# Appendix: Breathing and ballistic spreading in a tilted tight-binding chain

## Problem

An electron moves along the growth axis $x$ of a model semiconductor superlattice. The model has an assumed period $a$ = 10 nm and an assumed hopping energy $J$ = 5 meV, and all numerical results below belong to this model. A static, uniform electric field $F$ = 4 kV/cm points along $+x$. The electron has charge $-e$ with $e>0$, so its potential energy is $+eFx$ and rises from one well to the next by the tilt $D=eFa$.

The premises are the following.

- The chain is infinite, with one orbital $|n\rangle$ in each well $n$, and the orbitals are orthonormal.
- The position operator is diagonal in this basis, $x|n\rangle=na|n\rangle$.
- Hopping connects nearest neighbours, with a matrix element $-J$ that does not depend on the field.
- The motion is coherent, and the motion in the plane of the layers separates from that along $x$.

The Hamiltonian is then

$$
H=-J\sum_n\big(|n+1\rangle\langle n|+|n\rangle\langle n+1|\big)+D\sum_n n\,|n\rangle\langle n| . \tag{1}
$$

The width $\sigma$ of a state is defined as the standard deviation of $x$. Use $\hbar$ = 0.6582 meV ps.

**(a)** Find the energies and the stationary states. Evaluate the level spacing and the width of a stationary state.

**(b)** Derive the propagator $U_{nm}(t)=\langle n|e^{-iHt/\hbar}|m\rangle$ and find its period.

**(c)** The electron starts in well $0$ at $t=0$. Find its mean position and its width as functions of time. Evaluate the largest width, the width at $t_1$ = 1 ps, and the first time at which the starting well is empty.

**(d)** Take the limit of zero tilt. Show that the spreading is ballistic, and find the rate of spreading, the width at $t_1$ and the speed of the front.

**(e)** Find the largest field for which the width at $t_1$ is at least the fraction $r$ = 0.99 of its zero-tilt value.

## Solution

### Bessel identities and the Fourier representation

To keep it distinct from the hopping energy, the Bessel function of the first kind of integer order $k$ is written $\mathcal J_k$. For real $z$ it is real and has the integral representation

$$
\mathcal J_k(z)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{i(k\theta-z\sin\theta)}\,d\theta . \tag{2}
$$

The integrand has period $2\pi$, so the interval of integration may be shifted. The substitution $\theta\to\pi-\theta$ gives $\mathcal J_{-k}(z)=(-1)^k\mathcal J_k(z)$, and $\theta\to\theta+\pi$ gives $\mathcal J_k(-z)=(-1)^k\mathcal J_k(z)$. The substitution $\theta=u-\pi/2$ gives

$$
\frac1{2\pi}\int_{-\pi}^{\pi}e^{i(ku+z\cos u)}\,du=i^k\mathcal J_k(z). \tag{3}
$$

By Eq. (2), the numbers $\mathcal J_k(z)$ are the Fourier coefficients of $e^{-iz\sin\theta}$. Parseval's theorem, applied to this function and to its derivative with respect to $\theta$, yields

$$
\sum_k\mathcal J_k^2(z)=1,\qquad
\sum_k k^2\mathcal J_k^2(z)=\frac1{2\pi}\int_{-\pi}^{\pi}z^2\cos^2\theta\,d\theta=\frac{z^2}{2}. \tag{4}
$$

The first moment $\sum_k k\,\mathcal J_k^2(z)$ vanishes because $\mathcal J_k^2$ is even in $k$.

For a state $\sum_n c_n(t)|n\rangle$, the Schrödinger equation with the Hamiltonian (1) reads

$$
i\hbar\,\dot c_n=-J(c_{n+1}+c_{n-1})+Dn\,c_n .
$$

Define the Fourier pair

$$
\phi(\theta,t)=\sum_n c_n(t)e^{-in\theta},\qquad
c_n(t)=\frac1{2\pi}\int_{-\pi}^{\pi}\phi(\theta,t)e^{in\theta}\,d\theta , \tag{5}
$$

in which $\theta/a$ is the wave number and $\phi$ has period $2\pi$ in $\theta$. A shift of $n$ by $\pm1$ multiplies $\phi$ by $e^{\pm i\theta}$, and multiplication by $n$ becomes $i\partial_\theta$. The coupled equations for the amplitudes therefore reduce to one first-order equation,

$$
i\hbar\,\partial_t\phi=-2J\cos\theta\;\phi+iD\,\partial_\theta\phi . \tag{6}
$$

### (a) The ladder of stationary states

For a state of energy $E$ and $D>0$, Eq. (6) becomes $iD\,\partial_\theta\phi=(E+2J\cos\theta)\phi$, with the solution

$$
\phi(\theta)=\exp\!\left[-\frac{i}{D}\,(E\theta+2J\sin\theta)\right].
$$

This function has period $2\pi$ if and only if $E/D$ is an integer $l$. Inserting it into Eq. (5) and comparing with Eq. (2) gives the Wannier–Stark ladder,

$$
E_l=lD,\qquad \langle n|\psi_l\rangle=\mathcal J_{n-l}(\gamma),\qquad \gamma=\frac{2J}{D}. \tag{7}
$$

The functions $e^{-il\theta}e^{-i\gamma\sin\theta}$ are the Fourier basis multiplied by a common factor of unit modulus, so they form a complete orthonormal set. By Eq. (4), state $l$ is centred at $x=la$ and has the width

$$
\sigma_{\rm L}=\frac{a\gamma}{\sqrt2}=\frac{\sqrt2\,J}{eF}.
$$

With the data, the force has magnitude $eF$ = 0.400 meV/nm, and the level spacing is

$D$ = (0.400 meV/nm) × (10 nm) = **4 meV**.

Hence $\gamma$ = 2.50, and

$\sigma_{\rm L}$ = $\sqrt2$ × (5 meV)/(0.400 meV/nm) = **17.7 nm**.

### (b) The propagator

Introduce the Bloch frequency $\omega_B=D/\hbar$. Since $2J/\hbar=\gamma\omega_B$, Eq. (6) takes the form

$$
(\partial_t-\omega_B\,\partial_\theta)\,\phi=i\gamma\omega_B\cos\theta\;\phi .
$$

The left side is the derivative of $\phi$ along a line on which $\theta$ decreases at the rate $\omega_B$. The line that reaches $\theta$ at time $t$ passes through $\theta+\omega_B(t-t')$ at time $t'$. Integration along it gives

$$
\begin{aligned}
\phi(\theta,t)&=\phi(\theta+\omega_Bt,0)\,\exp\!\left[i\gamma\omega_B\int_0^t\cos\big(\theta+\omega_B(t-t')\big)\,dt'\right]\\
&=\phi(\theta+\omega_Bt,0)\,\exp\!\big\{i\gamma\,[\sin(\theta+\omega_Bt)-\sin\theta]\big\}.
\end{aligned}
$$

The difference of sines equals $2\sin(\omega_Bt/2)\cos(\theta+\omega_Bt/2)$. The last exponent is thus $i\zeta\cos(\theta+\omega_Bt/2)$, with the dimensionless amplitude

$$
\zeta(t)=\frac{4J}{D}\sin\frac{\omega_Bt}{2}. \tag{8}
$$

An electron that starts in well $m$ has $\phi(\theta,0)=e^{-im\theta}$, and its amplitude in well $n$ is $U_{nm}$. Equation (5) gives

$$
U_{nm}(t)=\frac{e^{-im\omega_Bt}}{2\pi}\int_{-\pi}^{\pi}e^{i(n-m)\theta}\,e^{i\zeta\cos(\theta+\omega_Bt/2)}\,d\theta .
$$

The substitution $u=\theta+\omega_Bt/2$ brings out the factor $e^{-i(n-m)\omega_Bt/2}$ and leaves the integral of Eq. (3). The result is

$$
\boxed{\,U_{nm}(t)=i^{\,n-m}\,e^{-i(n+m)\omega_Bt/2}\,\mathcal J_{n-m}\!\left(\frac{4J}{D}\sin\frac{\omega_Bt}{2}\right)} \tag{9}
$$

No expansion in $J/D$ or in $t$ has been made, so Eq. (9) holds for all times and all $D>0$ under the stated premises. Its modulus, $|U_{nm}|=|\mathcal J_{n-m}(\zeta)|$, depends on the two wells through their separation.

At the Bloch period $T_B=2\pi/\omega_B$ the argument $\zeta$ vanishes. Because $\mathcal J_k(0)=\delta_{k0}$, and the diagonal phase is then $e^{-2\pi in}=1$, we have $U_{nm}(T_B)=\delta_{nm}$. Every initial state therefore recurs after $T_B$. With the data,

$\omega_B$ = (4 meV)/(0.6582 meV ps) = 6.077 ps⁻¹,

$T_B$ = $2\pi$/(6.077 ps⁻¹) = **1.034 ps**.

### (c) The breathing mode

For a start in well $0$, the probability of finding the electron in well $n$ is

$$
P_n(t)=|U_{n0}(t)|^2=\mathcal J_n^2\big(\zeta(t)\big). \tag{10}
$$

This distribution is even in $n$, so $\langle x\rangle=0$ at all times, although a force acts on the electron. The second moment follows from Eq. (4):

$$
\langle n^2\rangle=\frac{\zeta^2}{2}=8\left(\frac JD\right)^2\sin^2\frac{\omega_Bt}{2},\qquad
\sigma(t)=\frac{2\sqrt2\,J}{eF}\left|\sin\frac{\omega_Bt}{2}\right| . \tag{11}
$$

The distribution expands and contracts about a fixed centre with period $T_B$. This motion is the breathing mode. The width first reaches its maximum at $T_B/2$ = 0.517 ps, where it is twice that of a ladder state:

$\sigma_{\max}$ = $2\sqrt2$ × (5 meV)/(0.400 meV/nm) = **35.4 nm**.

At $t_1$ the phase is $\omega_Bt_1/2$ = 3.039 rad, and

$\sigma(t_1)$ = (35.4 nm) × 0.103 = **3.64 nm**.

The table lists Eqs. (8), (10) and (11) at three times. A probability labelled $\pm n$ refers to each of the two wells separately.

| Quantity | $t=T_B/4$ | $t=T_B/2$ | $t=t_1$ |
|---|---|---|---|
| $\zeta$ | 3.54 | 5 | 0.514 |
| $\sigma$ (nm) | 25 | 35.4 | 3.64 |
| $P_0$ | 0.148 | 0.0315 | 0.874 |
| $P_{\pm1}$ | 0.0150 | 0.107 | 0.0619 |
| $P_{\pm2}$ | 0.206 | 0.00217 | 0.00105 |
| $P_{\pm3}$ | 0.153 | 0.133 | 7.78 × 10⁻⁶ |
| $P_{\pm4}$ | 0.0440 | 0.153 | 3.24 × 10⁻⁸ |
| $P_{\pm5}$ | 0.00700 | 0.0682 | 8.60 × 10⁻¹¹ |

At half the period, each of the wells $\pm4$ holds more probability than the starting well. The time $t_1$ lies in the contracting half of the first cycle, and by then most of the probability has returned to well $0$.

The starting well first empties when $\zeta$ reaches the first positive zero of $\mathcal J_0$, which is $j_0$ = 2.405. This requires $4J/D\ge j_0$, or $F\le4J/(eaj_0)$ = 8.32 kV/cm. The given field meets the condition, and Eq. (8) yields

$$
t_{\rm e}=\frac{2}{\omega_B}\arcsin\frac{j_0D}{4J}.
$$

Numerically, $t_{\rm e}$ = 2 × 0.502/(6.077 ps⁻¹) = **0.165 ps**.

### (d) Zero tilt and ballistic spreading

Let $D\to0$ at fixed $t$. In Eq. (8), $\zeta$ tends to $\zeta_0=2Jt/\hbar$, and in Eq. (9) the exponential factor tends to $1$. Therefore

$$
U_{nm}(t)\to i^{\,n-m}\mathcal J_{n-m}\!\left(\frac{2Jt}{\hbar}\right),\qquad
\sigma_0(t)=\frac{a\zeta_0}{\sqrt2}=\frac{\sqrt2\,Ja}{\hbar}\,t . \tag{12}
$$

The width grows in proportion to the time, which is the definition of ballistic spreading.

The coefficient of $t$ is a band velocity. At $D=0$, Eq. (6) gives the band $E(\theta)=-2J\cos\theta$, with the group velocity

$$
v(\theta)=\frac a\hbar\frac{dE}{d\theta}=v_{\max}\sin\theta,\qquad v_{\max}=\frac{2Ja}{\hbar}.
$$

A start in a single well has $|\phi|^2=1$, so all values of $\theta$ carry equal weight. The mean of $\sin^2\theta$ is $1/2$, and the root-mean-square velocity is $v_{\rm rms}=v_{\max}/\sqrt2$. Equation (12) thus states that $\sigma_0=v_{\rm rms}t$. With the data,

$v_{\rm rms}$ = $\sqrt2$ × (5 meV) × (10 nm)/(0.6582 meV ps) = **107 nm/ps**,

$\sigma_0(t_1)$ = (107 nm/ps) × (1 ps) = **107 nm**.

This width is 29.5 times the width at the same instant in the tilted chain.

To locate the front, take $n>\zeta_0>0$ and move the path of integration in Eq. (2) from $\theta$ to $\theta+is$ with $s>0$. The integrand is entire and periodic, so by Cauchy's theorem the integral is unchanged. On the new path the integrand has modulus $\exp(-ns+\zeta_0\cos\theta\sinh s)$, which gives

$$
|\mathcal J_n(\zeta_0)|\le\exp(-ns+\zeta_0\sinh s).
$$

The exponent is smallest when $\cosh s=n/\zeta_0$. With this choice, and with $P_{-n}=P_n$,

$$
P_n\le\exp\!\big[-2|n|\,(s-\tanh s)\big],\qquad \cosh s=\frac{|n|a}{v_{\max}t}>1 . \tag{13}
$$

At a point that moves outward from the origin at a constant speed above $v_{\max}$, the parameter $s$ is fixed and $|n|$ grows in proportion to $t$. Since $s>\tanh s$, the probability there falls at least exponentially with time. In this sense the distribution has fronts at $x=\pm v_{\max}t$, with the speed

$v_{\max}$ = $\sqrt2$ × (107.4 nm/ps) = **152 nm/ps**.

At $t_1$ the fronts are 152 nm from the origin, which is $\zeta_0$ = 15.2 periods. The zero-tilt probabilities at this time, on both sides of the front, are as follows.

| Well $n$ | $x$ (nm) | $P_n$ | Bound (13) |
|---|---|---|---|
| 0 | 0 | 0.00281 | – |
| 5 | 50 | 0.00948 | – |
| 13 | 130 | 0.0764 | – |
| 16 | 160 | 0.0162 | 0.705 |
| 20 | 200 | 7.68 × 10⁻⁵ | 0.00659 |
| 25 | 250 | 4.29 × 10⁻⁹ | 5.45 × 10⁻⁷ |

### (e) The field that preserves ballistic spreading

Dividing the width in Eq. (11) by that in Eq. (12) eliminates the hopping energy:

$$
\frac{\sigma(t)}{\sigma_0(t)}=\frac{|\sin\xi|}{\xi},\qquad \xi=\frac{\omega_Bt}{2}=\frac{eFat}{2\hbar}. \tag{14}
$$

On $0<\xi<\pi$ this ratio falls monotonically from $1$ to $0$. Indeed, the numerator of its derivative, $\xi\cos\xi-\sin\xi$, vanishes at $\xi=0$ and has the negative slope $-\xi\sin\xi$. For $\xi\ge\pi$ the ratio is at most $1/\pi$, which is less than $r$. The requirement $\sigma/\sigma_0\ge r$ is therefore equivalent to $\xi\le\xi_*$, where $\xi_*$ is the single root of $\sin\xi=r\xi$ in $0<\xi<\pi$.

Numerical solution gives $\xi_*$ = 0.2453. The largest admissible field is

$$
F_*=\frac{2\hbar\,\xi_*}{ea\,t_1}. \tag{15}
$$

With the data,

$eF_*$ = 2 × (0.6582 meV ps) × 0.2453/[(10 nm) × (1 ps)] = 0.0323 meV/nm,

so that $F_*$ = **0.323 kV/cm**.

Read as a condition on time at the given field of 4 kV/cm, the same inequality keeps the width at or above the fraction $r$ of the ballistic value up to $t_*=2\xi_*/\omega_B$ = 0.0807 ps. This interval is the fraction $\xi_*/\pi$ = 0.0781 of a Bloch period, independent of $J$, $a$ and $F$.

The width $\sigma$ from Eqs. (11) and (12) is plotted against time, with $J$ = 5 meV and $a$ = 10 nm, for zero tilt, for $F_*$, and for a quarter, a half and the whole of the given field of 4 kV/cm. All curves start along the ballistic line $v_{\rm rms}t$, and a stronger field bends the width away from it sooner, since the largest width and the Bloch period both scale as $1/F$. At $t_1$ the curve for $F_*$ still reaches the fraction 0.99 of the ballistic width, whereas at the given field the distribution has almost contracted back into the starting well.

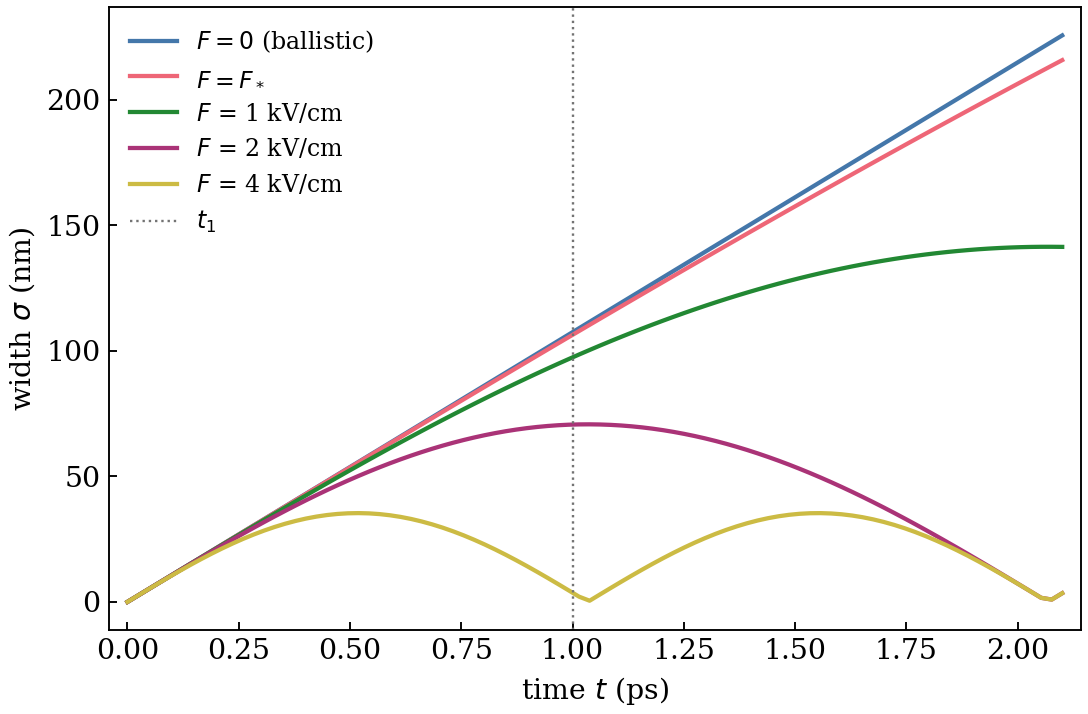

